APPARENT ACTIVATION ENERGY FROM GENERALISED RATE CONTROL
CO oxidation on a CO-covered Pt contact film

1. The model and its conventions

The apparent activation energy is E_app = kT² d ln r/dT, taken in the steady state at fixed gas pressures. Here k is Boltzmann's constant, h is Planck's constant, energies are per molecule, and r is the number of CO₂ molecules made per site and second.

A bare site is written *. The model has three parts:

(a) CO + * ⇌ CO*, in equilibrium.
(b) O₂ + * → O₂*, irreversible, through the transition state ‡.
(c) Each O₂* reacts with two CO* to give two CO₂, so fast that the coverage of oxygen species is set to zero.

Sites are occupied at random, and the free energies of surface species do not depend on coverage. Each rate constant is (kT/h) exp(−ΔG/kT), where ΔG is the free energy from reactants to transition state. The free energy G_s of a surface species or transition state is counted from the bare surface, which has G = 0 at every T. For a gas, G_s includes the pressure term kT ln(p/p°).

With θ for the CO coverage and K = exp[−(G_CO* − G_CO)/kT], equilibrium (a) gives θ = K/(1 + K) and a vacant fraction 1/(1 + K). Each O₂ admitted yields two CO₂, hence

r = (2kT/h) exp[−(G‡ − G_O₂)/kT] / (1 + K).

Define u_s = −G_s/kT and X_s = ∂ ln r/∂u_s, with T in the prefactor and all other u held fixed.

PAUSE. Predict the four X_s before reading on.

Since ln r = ln(2kT/h) + u‡ − u_O₂ − ln[1 + exp(u_CO* − u_CO)], differentiation gives

X‡ = 1, X_O₂ = −1, X_CO* = −θ, X_CO = +θ.

The free energy of CO₂ does not enter r, so its X is zero.

2. Numbers for the model

The conditions are T = 450 K, p_CO = 2000 Pa, p_O₂ = 1000 Pa and p° = 100000 Pa. Each reactant gas at p° and the same T is given G = 0. This choice shifts G_CO and G_CO* together, and G_O₂ and G‡ together, so the rate is unchanged.

Four parameters are assumed, and taken as independent of T:

CO adsorption releases the enthalpy q = 1.4 eV.
CO adsorption lowers the entropy by a = 1.6 meV/K, from gas at p°.
The transition state ‡ has the enthalpy H‡ = 0.1 eV.
Reaching ‡ lowers the entropy by b = 1.0 meV/K, from gas at p°.

The energies below therefore belong to this model and are not measured properties of Pt. The free energies are

G‡ = H‡ + Tb = 0.550 eV
G_O₂ = kT ln(p_O₂/p°) = −0.179 eV
G_CO* = −q + Ta = −0.680 eV
G_CO = kT ln(p_CO/p°) = −0.152 eV

They leave a vacant fraction of 1.21 × 10⁻⁶.

3. WRONG ATTEMPT: the answer of this section is false

W1. The rate has the form r = (kT/h) F, where F depends on the u_s alone.

W2. Therefore d ln r/dT = 1/T + Σ X_s du_s/dT.

W3. Since u_s = −G_s/kT, du_s/dT = G_s/(kT²).

W4. Multiplying by kT² gives E_wrong = kT + Σ X_s G_s.

W5. For the model, E_wrong = kT + G‡ − G_O₂ − θ(G_CO* − G_CO) = 1.30 eV. (WRONG)

4. The symptom

PAUSE. Raise p_CO tenfold on the nearly full surface. Should the slope of ln r against 1/T change noticeably?

The tenfold pressure turns K into 10K. The new rate divided by the old one is (1 + K)/(1 + 10K). This ratio is 0.1000 at 440 K and 0.1000 at 460 K. The rate falls by nearly the same factor at both temperatures, so the slope hardly moves. From the unrounded ratios, the activation energy averaged over this interval changes by 0.0017 meV.

The formula in W5 says otherwise. The tenfold pressure raises G_CO by kT ln 10, and E_wrong rises by 89.3 meV at 450 K. That is more than a thousand times the change obtained from the rates themselves.

5. The faulty line

PAUSE. Which of W1 to W5 lets the pressure in?

It is W3. That line differentiates 1/T but treats G_s as a constant. At fixed pressure G_s changes with temperature, because (∂G_s/∂T)_p = −S_s. W1 and W2 stand.

6. The mended derivation

First, W1 for any steady state of this kind. Every elementary rate, forward or reverse, is kT/h times an exponential of differences of u_s, times coverages. The common factor kT/h cancels from the steady-state balances. The coverages then depend on the u_s alone, and r = (kT/h) F follows. W2 requires that F be differentiable along the steady state.

Now differentiate u_s in full:

du_s/dT = G_s/(kT²) − (1/kT)(∂G_s/∂T)_p
= (G_s + T S_s)/(kT²)
= H_s/(kT²).

This is the Gibbs–Helmholtz relation. Put into W2 and multiplied by kT², it gives

E_app = kT + Σ X_s H_s,

with the sum over all transition states, intermediates and gas species.

PAUSE. What are H_CO and H_O₂ with the zeros chosen in section 2?

Both are zero. The pressure term kT ln(p/p°) is proportional to T at fixed p, so it belongs wholly to −TS_s and adds nothing to H_s. With H_CO* = −q the model gives

E_app = kT + H‡ + θq = 1.54 eV.

Pressure now enters through θ alone, which explains the tiny change found in section 4.

7. The size of the error

Subtracting the two sums, with G_s − H_s = −T S_s, gives

E_wrong − E_app = −T Σ X_s S_s
= T(b − θa) − kT ln(p_O₂/p°) + θkT ln(p_CO/p°)
= −0.243 eV.

The wrong answer is too low by 15.8 % of the correct value. The two entropy losses enter with opposite signs: the loss on reaching ‡ raises E_wrong, and the loss on adsorbing CO lowers it.

The rate law offers an independent check. Evaluated directly at both temperatures, it gives r(460 K)/r(440 K) = 5.84. Holding the activation energy at its 450 K value in exp[(E/k)(1/T₁ − 1/T₂)], with T₁ = 440 K and T₂ = 460 K, gives 5.84 for E_app and 4.42 for E_wrong.

8. One more prediction

PAUSE. Keep the pressures and the model, and heat until θ = 1/2. What is E_app there?

Half coverage means K = 1, or G_CO* = G_CO. Solving −q + Ta = kT ln(p_CO/p°) for T gives

T = q/[a − k ln(p_CO/p°)] = 723 K.

At this temperature E_app = kT + H‡ + q/2 = 0.862 eV. The value lies below that at 450 K because X_CO* has shrunk in magnitude to 1/2: the rate gains less from emptying sites that are already half empty.

Is E_wrong too low at every temperature? The figure shows E_app and E_wrong against T, with p_CO = 2000 Pa, p_O₂ = 1000 Pa and the four model parameters held fixed. No: E_app drops steeply as the CO layer thins, and the curves cross shortly before half coverage, so E_wrong is too low on the fuller surface and too high on the emptier one.

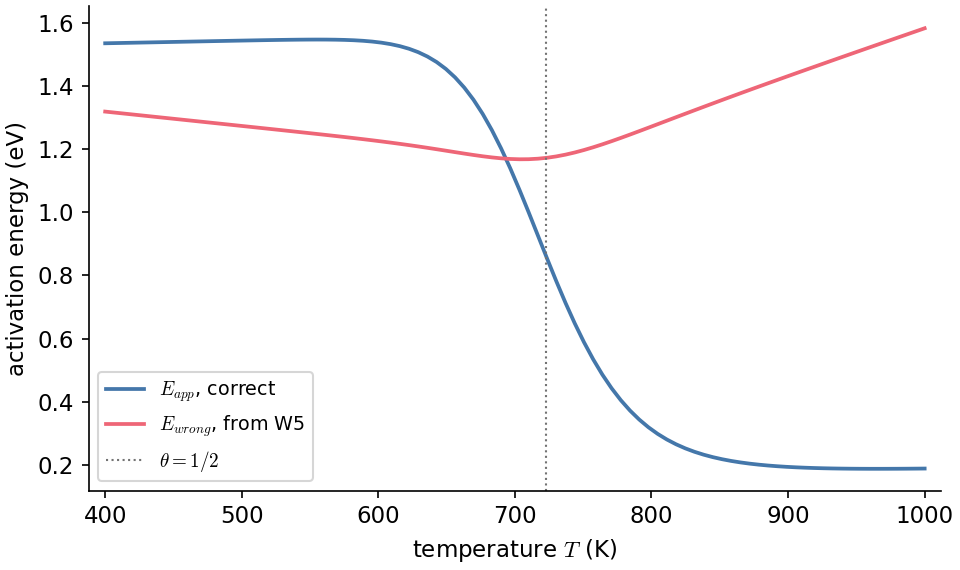

